Dear Marta,

A thin rigid film of areal mass m on one face of a thickness-shear plate moves the plate's n-th resonance by

(1) Δfₙ = −2 n f₀² m / Z, with Z = √(ρμ).

If the film is silver deposited by a charge q per unit area, then

(2) m = M q / (zF), so that Δfₙ = −(2 n f₀² / Z) · M q / (zF).

The first line is the Sauerbrey equation, and the second is its mass-charge form. Below I derive both twice, put in numbers for your silver calibration at 10 MHz, and list what each route assumes.

CONVENTIONS

The plate has thickness h, density ρ and shear stiffness μ. Its lateral extent is taken as infinite, so the displacement u is parallel to the faces and depends on the depth y and the time t. The shear wave speed is v = √(μ/ρ), and Z = ρv is the shear impedance. f₀ is the fundamental frequency of the bare plate, and Δfₙ is the loaded frequency minus the bare one. The electrodes are given no mass, and the electric field drives the plate without changing μ.

A uniform driving stress does work proportional to ∫u′dy = u(h) − u(0). For the bare mode cos(nπy/h) this is (−1)ⁿ − 1 times the amplitude, which vanishes for even n. The driven resonances therefore have n = 1, 3, 5 and so on.

Cathodic current and cathodic charge count as positive. M is the molar mass of silver, F is the Faraday constant, and z is the number of electrons per deposited atom. For Ag⁺ + e⁻ → Ag, z = 1.

I shall use the mass ratio r = m/(ρh) throughout.

FIRST DERIVATION: FORCE BALANCE AND COUNTING ELECTRONS

Step 1, the wave. Inside the plate ρ ∂²u/∂t² = μ ∂²u/∂y². The face y = 0 is free, so u′ = 0 there. A harmonic solution is

u = U cos(ky) cos(ωt), with k = ω/v.

Step 2, the film. The film sits at y = h and moves as a rigid sheet with the face. The plate pulls on it with the force per area −μu′(h), and nothing acts on its outer side. Newton's law reads

m ∂²u/∂t² = −μ u′ at y = h.

Inserting the wave gives −mω² cos(kh) = μk sin(kh). Since μk = Zω,

tan(kh) = −mω/Z.

Step 3, one variable. Put x = kh = ωh/v. Then mω/Z = m x v/(hρv) = r x, and the resonance condition becomes

(3) tan x = −r x.

For r = 0 the roots are x = nπ, so the bare frequencies are n v/(2h) and f₀ = v/(2h).

Step 4, the shift. Write x = nπ + δ. The tangent has period π, hence tan δ = −r(nπ + δ). To first order in r this gives δ = −r nπ. Carrying one more order gives

(4) Δfₙ/(n f₀) = δ/(nπ) = −r + r² + terms of order r³.

Step 5, eliminating the thickness. From h = v/(2f₀) follows ρh = Z/(2f₀), so r = 2f₀m/Z. The first-order term of (4) is then

Δfₙ = −n f₀ · 2f₀m/Z = −2 n f₀² m/Z,

which is (1).

The mass ratio r runs from 0 to 0.1 in the plot, which compares the fractional drop −Δfₙ/(n f₀) from (1) with that from the roots of (3) for n = 1, 3 and 5. The linear law gives one line for every n. The roots of (3) fall below it, and the gap widens with r and with n.

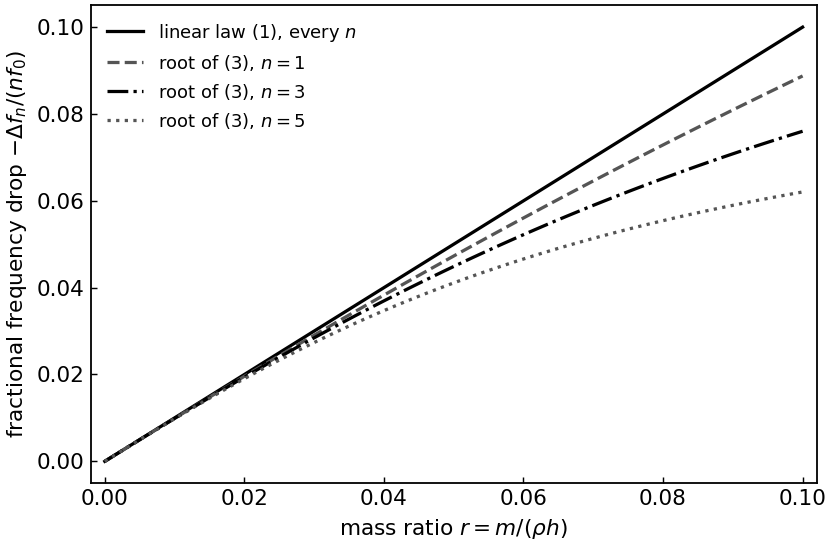

Step 6, the charge. Let a charge Q pass through the area A, and let every electron go into reducing silver ions. The number of electrons is Q/e, the number of deposited atoms is Q/(ze), and each atom has the mass M/N_A. With a uniform deposit and q = Q/A,

m = (M/N_A) · q/(ze) = M q/(zF),

because F = N_A e. Inserting this in (1) gives (2). A plot of m against q is a straight line of slope M/(zF), and a plot of Δfₙ against q is a straight line of slope −2n f₀²M/(Z zF).

SECOND DERIVATION: STATIONARY ACTION AND A MODULATED CURRENT

This route uses no force balance at the face and no count of accumulated atoms. Its mechanical half starts from energies, and its electrochemical half from a small harmonic modulation.

Step 1, the action. The kinetic and potential energies per unit area are

T = ½ ∫ρ (∂u/∂t)² dy + ½ m (∂u/∂t)² at y = h, and V = ½ ∫μ (u′)² dy.

For a motion u = U(y) cos(ωt), define

D = ∫ρU² dy + m U(h)², N = ∫μ (U′)² dy,

with all integrals from 0 to h. Integrate T − V between two successive zeros of cos(ωt). The interval has length π/ω, and both sin² and cos² average to ½ over it, so the action is

S = (π/4ω)(ω²D − N).

A variation δU(y) cos(ωt) vanishes at both end times, as Hamilton's principle requires. The true motion therefore satisfies ω²δD − δN = 0 for every δU.

Step 2, a stationary quotient. Choose δU = εU with small ε. Then δD = 2εD and δN = 2εN, so

ω² = N/D.

The variation of this quotient is (δN − ω²δD)/D, which is zero by Step 1. The quotient N/D is thus stationary at a true mode: an error of order r in the shape U produces an error of order r² in ω².

Step 3, the bare plate. Expand U = Σ aⱼ cos(jπy/h), with j = 0, 1, 2 and so on. For m = 0 the cross terms integrate to zero, and each j ≥ 1 contributes ρh aⱼ²/2 to D and μ j²π² aⱼ²/(2h) to N. Stationarity in each aⱼ separately gives the frequencies ωⱼ = jπv/h. They are all different, so mode n has the shape cos(nπy/h), and f₀ = v/(2h).

Step 4, the loaded plate. Because the bare frequencies are separate, a light film changes the shape of mode n by an amount of order r. By Step 2 the bare shape may be used in N/D to first order. At the loaded face cos²(nπ) = 1, hence

ω² = [μ n²π²/(2h)] / [ρh/2 + m] = ωₙ²/(1 + 2r).

The factor 2 arises because the film rides on an antinode, while the mean of U² across the plate is half its value there. Taking the square root to first order gives ω = ωₙ(1 − r), that is

Δfₙ = −n f₀ r = −2 n f₀² m/Z,

which is (1) again.

Step 5, the charge by modulation. Let silver be deposited at a steady overpotential, and add a small harmonic part with complex amplitude η̃ and angular frequency Ω, the time factor being exp(iΩt). Overpotential is counted positive in the cathodic direction. Model the interface as a charge-transfer resistance R in parallel with a double-layer capacitance C, both per unit area. The faradaic and total current amplitudes are

ĩ_F = η̃/R, ĩ = η̃ (1/R + iΩC).

The faradaic branch alone carries mass. Conservation of silver at the surface gives iΩ m̃ = (M/zF) ĩ_F, and the definition of charge gives iΩ q̃ = ĩ. Dividing,

(5) m̃/q̃ = (M/zF) / (1 + iΩRC).

As Ω → 0 the ratio tends to M/(zF), which is real: mass and charge then move in phase. At finite Ω the mass lags the charge by the angle arctan(ΩRC).

The steady deposition is the zero-frequency case. Its overpotential is constant, so no charging current flows and dm/dq = M/(zF). Integration from m = 0 at q = 0 gives m = Mq/(zF), and with Step 4 this is (2).

If the modulation is slow enough for the resonance to follow the mass, (1) applies to the modulated parts as well:

f̃ₙ/q̃ = −(2n f₀²/Z)(M/zF) / (1 + iΩRC).

HOW THE TWO ROUTES MEET

The action route can also be carried through without truncation. Write b = Σ(−1)ʲaⱼ for the displacement of the loaded face and x = ωh/v. Stationarity of ω²D − N in each coefficient gives

a₀ = −r b, and aⱼ = 2r x² (−1)ʲ b/(j²π² − x²) for j ≥ 1.

Multiplying by (−1)ʲ and adding over j reproduces b on the left, so

1 = r [−1 + Σ 2x²/(j²π² − x²)], with the sum over j ≥ 1.

The sum equals 1 − x cot x. The condition becomes 1 = −r x cot x, or tan x = −r x, which is (3). Energies and forces thus lead to the same resonance condition at every r, within the rigid-film model.

The one-mode formula of Step 4 should be read to first order. Its expansion (1 + 2r)^(−1/2) = 1 − r + (3/2)r² + … has the second-order coefficient 3/2, whereas (4) has 1. The difference comes from the other modes mixed in by the film.

NUMBERS FOR THE SILVER RUN

I use a model plate with an assumed density of 2600 kg m⁻³ and an assumed shear stiffness of 30 GPa. They give Z = 8.83 × 10⁶ kg m⁻² s⁻¹, and a fundamental of 10 MHz requires a thickness of 0.170 mm.

Define the areal mass per hertz as κₙ = Z/(2n f₀²), so that m = −κₙΔfₙ. For the model plate at n = 1,

κ₁ = 4.42 ng cm⁻² Hz⁻¹ at 10 MHz,
κ₁ = 17.7 ng cm⁻² Hz⁻¹ at 5 MHz.

Halving the fundamental makes κ₁ four times as large, since f₀ enters squared.

For silver I take an atomic mass of 107.87 amu. With z = 1 the mass-charge slope is M/F = 1.12 mg C⁻¹.

Let a constant cathodic current of 0.05 mA flow for 60 s through an area of 0.2 cm². Then:

Charge: Q = 3.00 mC
Charge per area: q = 15.0 mC cm⁻²
Silver per area: m = 1.68 × 10⁴ ng cm⁻²
Mass ratio: r = 3.80 × 10⁻⁴
Frequency drop from (1), n = 1: 3797.6 Hz
Frequency drop from the root of (3), n = 1: 3796.2 Hz

The last two lines differ by the second-order term of (4), which makes the drop smaller than (1) by the fraction r to leading order.

CALIBRATING WITH SILVER

In a calibration you use the charge to supply the mass and the counter to supply the shift. Suppose the counter shows a drop of 3750 Hz for this run. Then

κ₁ = M q/(zF |Δf₁|) = 4.47 ng cm⁻² Hz⁻¹.

This value needs neither ρ nor μ. It does need the area and the current efficiency. Let a fraction φ of the charge deposit silver, so that m = φMQ/(zFA). The measured slope is then

|Δf₁|/Q = φM/(zF A κ₁).

With M, z and F known, one slope fixes the combination φ/(Aκ₁). To extract κ₁ you must have φ and A from elsewhere; the value above takes φ = 1 and the stated area.

The same reading can be used the other way round. If κ₁ is taken from the model plate, the apparent molar mass per electron is

M/z = F κ₁ |Δf₁|/q = 107 g mol⁻¹,

against the input of 107.87 g mol⁻¹. If instead κ₁ is taken from the silver run itself, the formula returns the input M/z identically. One run can therefore calibrate the plate or test the stoichiometry, but it cannot do both. After calibration, a second deposit on the same area gives its own M/z through

(M/z)₂ = (M/z)_Ag · (|Δf₁|/Q)₂ / (|Δf₁|/Q)_Ag,

provided φ is the same in both runs. Here A and κ₁ have cancelled.

TESTING THE RIGID-FILM PREMISE

Replace the rigid sheet by an elastic film of thickness d, density ρ_f and shear stiffness μ_f. Its outer face is free, so its displacement is proportional to cos[k_f(y − h − d)], with k_f = ω/√(μ_f/ρ_f). Matching displacement and stress at y = h replaces mω in the resonance condition by Z_f tan θ, where

Z_f = √(ρ_f μ_f) and θ = k_f d = mω/Z_f.

The film therefore acts as a rigid sheet of mass m·(tan θ)/θ, and (tan θ)/θ = 1 + θ²/3 + …

For a model silver film with a cube axis normal to the plate, μ_f is the elastic constant C₄₄. I take the compiled room-temperature value 46.12 GPa listed by D. N. Blaschke, and an assumed film density of 10000 kg m⁻³. The deposit above is then 16.8 nm thick, θ = 4.91 × 10⁻⁴, and the fractional mass correction θ²/3 is 8.0 × 10⁻⁸. In this model the correction is smaller than r, so the second-order term of (4) outweighs the film's elasticity.

WORKING IN THE ELECTROLYTE

The liquid adds a drag to the outer face of the film. Let it exert the force per area −ζ ∂u/∂t, with a complex coefficient ζ and the time factor exp(iωt). Newton's law for the film then gives

tan x = −(mω − iζ)/Z.

To first order in both loads, x − nπ = −(mω − iζ)/Z. The film and the liquid contribute separate terms, and the real part of x gives the frequency. If ζ is the same before and after deposition, its term cancels in the difference, and (1) holds for the shift measured from the immersed plate before deposition.

WHAT EACH ROUTE ASSUMES

Both routes assume:
– a laterally uniform plate and deposit, with motion that depends on depth alone;
– linear, lossless elasticity and a stiffness μ unaffected by the electric field;
– a film that follows the face rigidly, with m small compared with ρh for the linear law (1);
– a free outer film face, or a liquid load that stays the same during deposition;
– a fixed number z of electrons per silver atom, with all deposited silver staying on the face.

The first route further assumes:
– Newton's law for the film and the wave equation in the plate, with the stress at the face written explicitly;
– that every electron counted in Q reduces silver ions, so any charge spent on the double layer must be subtracted first.

The second route further assumes:
– Hamilton's principle, and a mode shape that changes by order r when the film is added;
– a response linear in the modulation, with a constant R and C in parallel and no mass carried by the charging current;
– a modulation slow enough for the resonance to follow it, and ΩRC small compared with 1 if the ratio is to be read as M/(zF).

The last condition can be put in numbers. For an assumed time constant RC of 1 ms and a modulation at 1 Hz, the mass lags the charge by 0.36 degrees, and the magnitude of m̃/q̃ falls below M/(zF) by the fraction 2.0 × 10⁻⁵.

With best wishes,
Tomas